# Tail-cell statistics for single-trap leakage

## Statement

A large test array of memory cells has been mildly cycled and is then stored at room temperature. Each cell keeps its charge behind a tunnel oxide of thickness $d$ and area $S$. The oxide contains traps with volume density $N$. The position of a trap is its offset $y$ from mid-oxide, with $-d/2<y<d/2$.

An electron leaves the cell in two hops, from the storage node to the trap and from the trap to the substrate. When the slower hop sets the pace, the trap uses up the cell's permitted charge loss at the relative rate

$$r(y)=\nu\,e^{-kd-2k|y|}.$$

Here $k$ is the decay constant of the wave function **amplitude**, so that tunnelling probabilities fall as $e^{-2kx}$ with distance $x$. The fraction $F(t)$ of cells that have failed by storage time $t$ obeys

$$-\ln(1-F)=\frac{NS}{k}\,\ln\!\left(\nu t\,e^{-kd}\right),\qquad t_{\rm on}\le t\le t_{\rm full},$$

$$t_{\rm on}=\frac{e^{kd}}{\nu},\qquad t_{\rm full}=\frac{e^{2kd}}{\nu}.$$

Before $t_{\rm on}$ no cell has failed. After $t_{\rm full}$ the left-hand side stays at $NSd$, the mean number of traps per cell. An equivalent form is a power law for the surviving fraction,

$$1-F=\left(\frac{t}{t_{\rm on}}\right)^{-NS/k}.$$

## Model and conventions

**Leakage rate.** A hop over distance $x$ occurs at the rate $\nu_0e^{-2kx}$, with the same $\nu_0$ and $k$ for both hops. The two distances are $d/2+y$ and $d/2-y$. The longer one is $d/2+|y|$, so the slower hop has the rate

$$\nu_0e^{-2k(d/2+|y|)}=\nu_0e^{-kd-2k|y|}.$$

This is taken as the electron rate of the whole path.

**Failure.** A cell counts as failed once at least one of its traps, taken by itself, has passed $n_f$ electrons. The rate is held constant during storage, and the number of electrons passed is replaced by its mean, rate times time. With $\nu=\nu_0/n_f$, a trap at $y$ therefore causes failure at the time

$$\tau(y)=\frac{1}{r(y)}=\frac{1}{\nu}\,e^{kd+2k|y|}.$$

The smallest value, at $y=0$, is $t_{\rm on}$. The limiting value at either interface, $|y|\to d/2$, is $t_{\rm full}$.

**Traps.** Cycling has produced the traps before storage begins. Their number and positions do not change during storage, and their density is uniform over the oxide.

## First derivation: a fixed number of traps in a large array

This route fixes the time, finds the part of the oxide in which a trap is fatal, and counts the ways in which all traps can miss it.

**Step 1: the fatal window.** A trap has caused failure by time $t$ if $\tau(y)\le t$, that is, if

$$2k|y|\le\ln(\nu t\,e^{-kd}).$$

For $t_{\rm on}\le t\le t_{\rm full}$ this describes a layer centred on mid-oxide. Its half-width is $\ln(\nu t\,e^{-kd})/(2k)$, and its full width is

$$w(t)=\frac{1}{k}\ln(\nu t\,e^{-kd}),\qquad 0\le w\le d.$$

**Step 2: one cell.** Let the array have $C$ cells and a fixed total of $M=NSdC$ traps. Each trap is placed independently and uniformly in the total oxide volume $CSd$. The fatal window of a chosen cell has volume $Sw$, so a given trap falls into it with probability $w/(Cd)$. The cell survives if all $M$ traps miss the window:

$$P_1=\left(1-\frac{w}{Cd}\right)^{NSdC}.$$

For $C\to\infty$ at fixed $N$, $S$, $d$ and $w$,

$$P_1\to e^{-NSw}.$$

**Step 3: from probability to fraction.** Two chosen cells both survive with probability

$$P_2=\left(1-\frac{2w}{Cd}\right)^{NSdC}\to e^{-2NSw}.$$

The surviving fraction of the array has mean $P_1$ and variance

$$\frac{P_1}{C}+\left(1-\frac1C\right)P_2-P_1^2 .$$

The first term tends to zero, and $P_2-P_1^2$ tends to $e^{-2NSw}-e^{-2NSw}=0$. The variance vanishes in the limit, so by Chebyshev's inequality the surviving fraction converges in probability to $e^{-NSw}$. Hence

$$-\ln(1-F)=NSw=\frac{NS}{k}\ln(\nu t\,e^{-kd}).$$

## Second derivation: the failure hazard of a surviving cell

This route follows one cell through time and needs neither a total trap number nor a limit of large arrays. It uses two properties of the trap positions:

- The numbers of traps in disjoint layers of the oxide are independent.
- A layer of small thickness $\delta$ contains a trap with probability $NS\delta+o(\delta)$.

**Step 1: layers that become fatal.** For $y>0$,

$$\frac{d\tau}{dy}=2k\tau .$$

Traps whose failure times lie between $t$ and $t+dt$ therefore occupy a layer of thickness $dt/(2kt)$ on the positive side. By symmetry there is an equal layer on the negative side. Their combined thickness is $dt/(kt)$.

**Step 2: the hazard.** Survival up to $t$ states that the layers with $\tau\le t$ are empty. This carries no information about the two new layers, because they are disjoint from the earlier ones. A surviving cell thus fails in the next interval $dt$ with probability $h(t)\,dt$, where

$$h(t)=\frac{NS}{kt}.$$

**Step 3: integration.** The survival probability $U=1-F$ obeys

$$\frac{dU}{dt}=-\frac{NS}{kt}\,U,\qquad U(t_{\rm on})=1.$$

The initial value holds because at $t_{\rm on}$ the fatal region is the plane $y=0$, which has zero volume and contains a trap with probability zero. Separation of variables gives

$$-\ln U(t)=\int_{t_{\rm on}}^{t}\frac{NS}{kt'}\,dt'=\frac{NS}{k}\ln\frac{t}{t_{\rm on}}=\frac{NS}{k}\ln(\nu t\,e^{-kd}).$$

For independent cells, the law of large numbers turns this probability into the failed fraction of a large array.

## Worked example

A model array has 10⁶ cells, each with an oxide thickness of 8 nm and an area of 2500 nm². The following parameters are assumed: $k$ = 5 nm⁻¹, $\nu_0$ = 10¹³ s⁻¹, $n_f$ = 100 electrons and $N$ = 10¹⁵ cm⁻³. The results belong to this model.

The onset time is 2.35 × 10⁶ s, and the mean number of traps per cell is 0.0200. The three storage times below lie between $t_{\rm on}$ and $t_{\rm full}$.

| Storage time (s) | Window width $w$ (nm) | Failed fraction $F$ | Expected failed cells |
|---|---|---|---|
| 10⁷ | 0.289 | 7.23 × 10⁻⁴ | 723 |
| 3 × 10⁷ | 0.509 | 0.00127 | 1270 |
| 10⁸ | 0.750 | 0.00187 | 1870 |

Each tenfold increase of storage time within the range adds $(NS/k)\ln 10$ = 0.00115 to $-\ln(1-F)$.

Two readings $F_1$ and $F_2$ at times $t_1$ and $t_2$ within the range determine the trap density, once $k$ and $S$ are known:

$$N=\frac{k}{S}\,\frac{\ln(1-F_1)-\ln(1-F_2)}{\ln(t_2/t_1)} .$$

The prefactor $\nu$ and the thickness $d$ cancel in the difference. The first and last rows of the table return 1.00 × 10¹⁵ cm⁻³, the density put in.

Storage time $t$ runs along the logarithmic axis of the figure, which shows $-\ln(1-F)$ for the model array, for a thinner oxide of 7.5 nm and for a doubled trap density, with $S$ = 2500 nm², $k$ = 5 nm⁻¹, $\nu_0$ = 10¹³ s⁻¹ and $n_f$ = 100 held fixed. Each curve stays at zero until $t_{\rm on}$ and then rises as a straight line. The thinner oxide brings the onset forward without changing the slope, whereas the doubled trap density doubles the slope and leaves the onset in place.

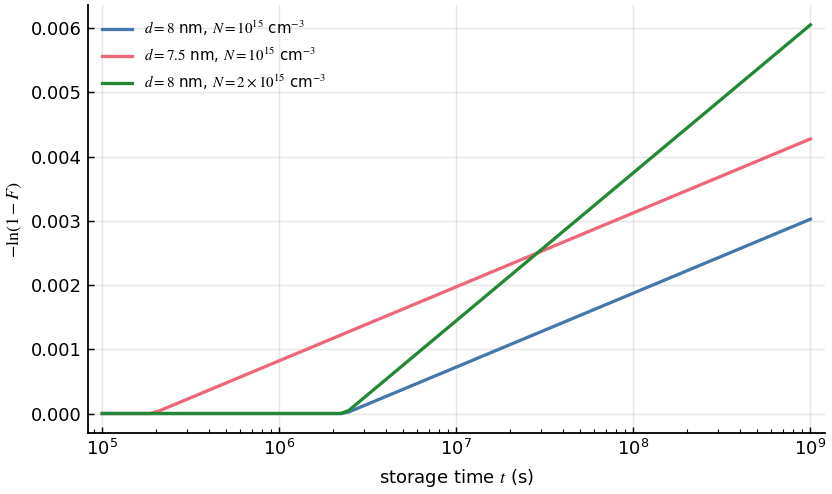

## What each route assumes

**Both routes** assume the slower-hop rate with equal $\nu_0$ and $k$ for the two hops, a constant rate during storage, a mean electron count in place of a random one, failure through a single trap, and a uniform and unchanging trap density.

**The first route** also assumes a fixed total number of traps, placed independently and uniformly over the array, and the limit $C\to\infty$. The cells of a finite array are then weakly coupled, since a trap in one cell is missing from all others. The limit removes this coupling from the result.

**The second route** assumes instead that disjoint layers are independent and that the trap probability of a thin layer is proportional to its volume. The total number of traps is then random. The formula holds for the survival probability of a single cell, and many independent cells are needed to read it as a fraction. If the density varies with depth as a continuous function $N(y)$, the same argument gives the hazard

$$h(t)=\frac{S}{2kt}\left[N\!\left(\tfrac{w}{2}\right)+N\!\left(-\tfrac{w}{2}\right)\right],$$

which reduces to $NS/(kt)$ for uniform density.